\section{Flux attack on an oxide through its own salt layer}

A film of lead(II) oxide on Sn--Pb solder is attacked by abietic acid, the acid supplied by the rosin. The product, lead abietate, stays on the oxide, so acid that arrives later has to cross it. This page derives the time needed to remove an oxide thickness $s$:
\begin{equation}
t=\frac{n_a}{V_{ox}c}\left(\frac{s}{k}+\frac{z s^2}{2D_p}\right).
\label{eq:result}
\end{equation}
The rate passes from reaction control to salt-layer diffusion control at
\begin{equation}
s^*=\frac{D_p}{kz}.
\label{eq:sstar}
\end{equation}
The two terms of the elapsed time become equal later, at $2s^*$.

\subsection{Premises and symbols}

Write HA for abietic acid, with one acidic hydrogen per molecule. The reaction is
\begin{equation}
\mathrm{PbO}+2\,\mathrm{HA}\rightarrow\mathrm{PbA_2}+\mathrm{H_2O}.
\end{equation}
The number of acid molecules used per formula unit of oxide is called $n_a$; here $n_a=2$. Concentrations are amounts per volume, and $V_{ox}$ and $V_s$ are the molar volumes of oxide and salt, per mole of formula units. The premises are these.

\begin{enumerate}
\item The film is flat and uniform, and all transport runs along its normal. The temperature is constant.
\item The flux holds a constant acid concentration $c$ at the outer surface of the salt.
\item All the salt stays as a dense layer of unchanged lateral extent. The layer is absent at $t=0$.
\item Acid crosses the salt by Fick diffusion with a constant coefficient $D$. At the outer surface the acid concentration inside the salt is $C_0=Kc$, where $K$ is a constant partition coefficient.
\item The reaction takes place at the boundary between salt and oxide. Its rate per area, counted in moles of acid, is $k_sC_i$, where $C_i$ is the acid concentration in the salt at that boundary. The reverse reaction is left out, and the water leaves without hindering the acid.
\item The acid profile in the salt is quasi-steady: at each moment the flow of acid entering the layer equals the flow consumed at the oxide. The section on stored acid replaces this premise by a bound.
\end{enumerate}

Premise 3 fixes the layer thickness $h$. Removing a thickness $s$ consumes $s/V_{ox}$ moles of oxide per area. The same number of moles of salt forms, and it fills the thickness
\begin{equation}
h=\frac{V_s}{V_{ox}}\,s=zs,\qquad z=\frac{V_s}{V_{ox}}.
\label{eq:h}
\end{equation}

\subsection{Acid flow: two resistances in series}

Let $J$ be the acid flow per area toward the oxide. In a quasi-steady layer $J$ is the same at every depth, so Fick's law gives a straight concentration profile and
\begin{equation}
J=\frac{D\,(C_0-C_i)}{h}.
\end{equation}
The reaction consumes the same flow:
\begin{equation}
J=k_sC_i.
\end{equation}
It is convenient to refer both laws to the flux concentration. Define $c_i=C_i/K$, the concentration of a flux that would be in partition equilibrium with the salt at the inner boundary, and set
\begin{equation}
D_p=KD,\qquad k=Kk_s.
\label{eq:perm}
\end{equation}
Here $D_p$ is the permeability of the salt to acid. It has the dimension of a diffusion coefficient and already contains the partition coefficient. The two laws become
\begin{equation}
J=\frac{D_p\,(c-c_i)}{zs},\qquad J=kc_i .
\label{eq:two}
\end{equation}
Solve each for its concentration difference:
\begin{equation}
c-c_i=J\,\frac{zs}{D_p},\qquad c_i=J\,\frac{1}{k}.
\end{equation}
Adding the two removes the unknown $c_i$:
\begin{equation}
c=J\left(\frac1k+\frac{zs}{D_p}\right),
\qquad
J=\frac{c}{1/k+zs/D_p}.
\label{eq:J}
\end{equation}
The terms $1/k$ and $zs/D_p$ act as resistances in series. The first is constant, and the second grows in proportion to the oxide already removed.

\subsection{From flow to removal time}

Each mole of oxide takes $n_a$ moles of acid. Oxide is therefore consumed at $J/n_a$ moles per area and time, and its surface recedes at
\begin{equation}
\frac{ds}{dt}=\frac{V_{ox}J}{n_a}
=\frac{V_{ox}c}{n_a}\,\frac{1}{1/k+zs/D_p}.
\label{eq:rate}
\end{equation}
Separate the variables:
\begin{equation}
dt=\frac{n_a}{V_{ox}c}\left(\frac1k+\frac{zs}{D_p}\right)ds .
\end{equation}
Since $s=0$ at $t=0$, integration from $0$ to $s$ gives
\begin{equation}
t=\frac{n_a}{V_{ox}c}\int_0^s\left(\frac1k+\frac{zs'}{D_p}\right)ds'
=\frac{n_a}{V_{ox}c}\left(\frac{s}{k}+\frac{zs^2}{2D_p}\right),
\end{equation}
which is Eq.~(\ref{eq:result}). The factor $1/2$ comes from the growth of the layer: averaged over the removed thickness, the diffusion resistance is half its final value.

For later use, name the two parts of the time:
\begin{equation}
t_R=\frac{n_a s}{V_{ox}ck},\qquad
t_D=\frac{n_a z s^2}{2V_{ox}cD_p},\qquad t=t_R+t_D.
\label{eq:parts}
\end{equation}

\subsection{Where control changes}

A step controls the rate to the extent that a change in its coefficient changes the rate. At fixed $s$, logarithmic differentiation of Eq.~(\ref{eq:rate}) gives
\begin{equation}
\frac{\partial\ln(ds/dt)}{\partial\ln k}
=\frac{1/k}{1/k+zs/D_p}=\frac{1}{1+s/s^*},
\end{equation}
\begin{equation}
\frac{\partial\ln(ds/dt)}{\partial\ln D_p}
=\frac{zs/D_p}{1/k+zs/D_p}=\frac{s/s^*}{1+s/s^*},
\end{equation}
with $s^*$ from Eq.~(\ref{eq:sstar}). The two shares add up to one and are equal at $s=s^*$. Below $s^*$ the reaction has the larger share; above it, diffusion through the salt has. At $s^*$ the removal rate has fallen to half its initial value, and $c_i=c/2$.

The elapsed time looks back over the whole attack. From Eq.~(\ref{eq:parts}),
\begin{equation}
\frac{t_D}{t_R}=\frac{kzs}{2D_p}=\frac{s}{2s^*},
\end{equation}
so $t_D=t_R$ at $s=2s^*$. At that moment diffusion already holds two thirds of the resistance. The two thicknesses answer different questions: $s^*$ tells which step limits the rate now, and $2s^*$ tells when both steps have cost the same total time.

The salt thickness at the change of control is
\begin{equation}
h^*=zs^*=\frac{D_p}{k}.
\end{equation}
Neither $s^*$ nor $h^*$ contains $c$. With $k$, $D_p$ and $z$ held fixed, a more concentrated acid shortens both parts of the time by the same factor and leaves the change of control at the same thickness.

\subsection{Thickness removed after a given time}

Measure thickness in units of $s^*$ and time in units of
\begin{equation}
\tau=\frac{n_as^*}{V_{ox}ck},
\end{equation}
which is the time the initial rate would need to remove $s^*$. With $u=s/s^*$, Eq.~(\ref{eq:result}) reads
\begin{equation}
\frac{t}{\tau}=u+\frac{u^2}{2}.
\end{equation}
Completing the square gives $(1+u)^2=1+2t/\tau$. Since $u\ge0$, the positive root applies:
\begin{equation}
s(t)=s^*\left(\sqrt{1+\frac{2t}{\tau}}-1\right).
\label{eq:inverse}
\end{equation}
For $t\ll\tau$ the root is $1+t/\tau$ to first order, and the law is linear:
\begin{equation}
s\simeq\frac{s^*t}{\tau}=\frac{V_{ox}ck}{n_a}\,t .
\end{equation}
For $t\gg\tau$ the term $2t/\tau$ dominates, and the law is parabolic:
\begin{equation}
s\simeq s^*\sqrt{\frac{2t}{\tau}}=\sqrt{\frac{2V_{ox}cD_p}{n_az}\,t}.
\end{equation}
The slope of a plot of $\ln s$ against $\ln t$ links the two limits:
\begin{equation}
\frac{d\ln s}{d\ln t}=\frac{1+u/2}{1+u}.
\end{equation}
It falls from 1 toward $1/2$, with the value $3/4$ at $s^*$ and $2/3$ at $2s^*$.

\subsection{Reading the coefficients from removal times}

Divide Eq.~(\ref{eq:result}) by $s$:
\begin{equation}
\frac{t}{s}=a+bs,\qquad
a=\frac{n_a}{V_{ox}ck},\qquad
b=\frac{n_az}{2V_{ox}cD_p}.
\end{equation}
A plot of $t/s$ against $s$ is a straight line. Its intercept gives $k$ and its slope gives $D_p$, once $c$, $V_{ox}$, $n_a$ and $z$ are known. The ratio of the two gives the change of control without any of these data:
\begin{equation}
s^*=\frac{a}{2b}.
\end{equation}

\subsection{Removing the salt between stages}

Suppose the oxide thickness $s$ is removed in $m$ equal stages, and the salt is stripped between stages without removing oxide. Each stage then starts on bare oxide and removes $s/m$. The total attack time, without the time for stripping, is
\begin{equation}
t_m=m\,\frac{n_a}{V_{ox}c}\left(\frac{s}{mk}+\frac{zs^2}{2m^2D_p}\right)
=t_R+\frac{t_D}{m}.
\label{eq:stages}
\end{equation}
Stripping shortens the diffusion part and leaves the reaction part unchanged.

\subsection{How much the stored acid can add}

The quasi-steady premise ignores the acid that remains dissolved in the growing salt. Its effect can be bounded without solving for the profile. Drop premise 6 and keep the others. Let $x$ run through the salt from its outer surface, $x=0$, to the oxide, $x=h(t)$, in a frame fixed to the salt. New salt forms at $x=h$. The acid concentration $C(x,t)$ obeys
\begin{equation}
\frac{\partial C}{\partial t}=D\frac{\partial^2C}{\partial x^2},
\qquad C(0,t)=C_0 .
\end{equation}
Let $N=n_a/V_s$ be the amount of acid bound per volume of salt. The reaction then consumes $N\dot h=k_sC_i$, where the dot is the time derivative. The acid that arrives at the boundary feeds the reaction and also fills the new salt to the concentration $C_i$:
\begin{equation}
-D\left.\frac{\partial C}{\partial x}\right|_{h}=(N+C_i)\,\dot h .
\label{eq:stefan}
\end{equation}

Now follow the first moment of the stored acid, $M=\int_0^h xC\,dx$. Differentiation with a moving upper limit gives
\begin{equation}
\dot M=hC_i\dot h+D\int_0^h x\,\frac{\partial^2C}{\partial x^2}\,dx .
\end{equation}
Integration by parts turns this into
\begin{equation}
\dot M=hC_i\dot h+Dh\left.\frac{\partial C}{\partial x}\right|_{h}-D(C_i-C_0).
\end{equation}
Insert Eq.~(\ref{eq:stefan}). The terms with $hC_i\dot h$ cancel, and $C_i=N\dot h/k_s$ leaves
\begin{equation}
\dot M=DC_0-\frac{DN}{k_s}\,\dot h-Nh\dot h .
\end{equation}
Every term can be integrated from $t=0$, where $h=0$ and $M=0$. Solving for the time gives
\begin{equation}
t=\frac{Nh}{k_sC_0}+\frac{Nh^2}{2DC_0}+\frac{1}{DC_0}\int_0^h xC\,dx .
\label{eq:moment}
\end{equation}
With $h=zs$, $N=n_a/(zV_{ox})$, $C_0=Kc$ and Eq.~(\ref{eq:perm}), the first two terms are $t_R$ and $t_D$. The last term is the delay caused by stored acid.

The delay is bounded because $0\le C\le C_0$. The lower limit holds for any concentration. For the upper limit, the maximum principle of the diffusion equation places the largest value on a boundary of the layer. It cannot lie at the inner boundary above $C_0$: by Eq.~(\ref{eq:stefan}) the gradient there is negative when $C_i>0$, so the concentration is higher just inside the salt. Hence the integral in Eq.~(\ref{eq:moment}) lies between $0$ and $C_0h^2/2$, and
\begin{equation}
t_R+t_D\;\le\;t\;\le\;t_R+(1+\sigma)\,t_D,
\qquad
\sigma=\frac{C_0}{N}=\frac{KcV_s}{n_a}.
\label{eq:bound}
\end{equation}
The number $\sigma$ compares the acid dissolved in salt at its outer surface with the acid bound in the same volume. For $\sigma\ll1$ the full balance returns Eq.~(\ref{eq:result}).

\subsection{Numerical illustration: lead abietate on Sn--Pb solder}

Take a model PbO film of thickness 10 nm on Sn--Pb solder, under a rosin flux with an acid concentration of 1000 mol/m$^3$. The coefficients are assumed, so the times belong to this model:

\begin{itemize}
\item assumed molar volumes $V_{ox}=$ 24 cm$^3$/mol and $V_s=$ 600 cm$^3$/mol;
\item assumed rate coefficient $k=$ 1 $\mu$m/s;
\item assumed diffusion coefficient $D=$ 2 $\mu$m$^2$/s and assumed partition coefficient $K=$ 0.05.
\end{itemize}

Equation~(\ref{eq:h}) gives $z=$ 25, so complete removal leaves 250 nm of salt. The permeability is $D_p=KD=$ 0.100 $\mu$m$^2$/s. The change of control lies at
\begin{equation}
s^*=\frac{D_p}{kz}=\text{4 nm},
\end{equation}
and the two parts of the time are equal at $2s^*=$ 8 nm. Both thicknesses are smaller than the film, so the attack passes through both.

For the whole film, Eq.~(\ref{eq:parts}) gives $t_R=$ 0.833 s and $t_D=$ 1.04 s. The removal time is
\begin{equation}
t=t_R+t_D=\text{1.875 s}.
\end{equation}
The surface recedes at 12 nm/s at the start and at 3.43 nm/s when the last oxide goes. Stripping the salt once, after half the film, would reduce the attack time to 1.35 s by Eq.~(\ref{eq:stages}).

The split of the removal time into $t_R$ and $t_D$, Eq.~(\ref{eq:parts}), is plotted against the removed thickness $s$ for uninterrupted attack, with $c=$ 1000 mol/m$^3$, $V_{ox}=$ 24 cm$^3$/mol, $k=$ 1 $\mu$m/s, $D_p=$ 0.100 $\mu$m$^2$/s and $z=$ 25 held fixed. At $s^*=$ 4 nm the curve of $t_D$ is as steep as the line of $t_R$, so both steps then add time at the same rate per thickness removed. The two cross only at $2s^*=$ 8 nm, where their accumulated times are equal.

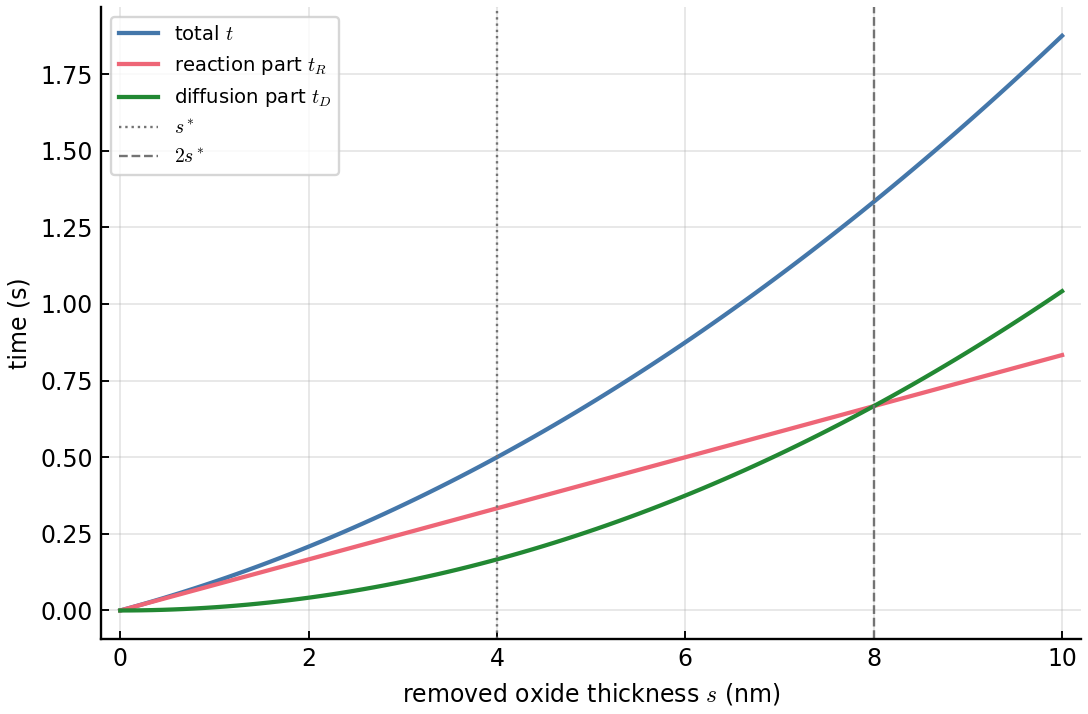

The stored acid has $\sigma=$ 0.0150. By Eq.~(\ref{eq:bound}) the full balance therefore places the uninterrupted removal time between 1.875 s and 1.891 s.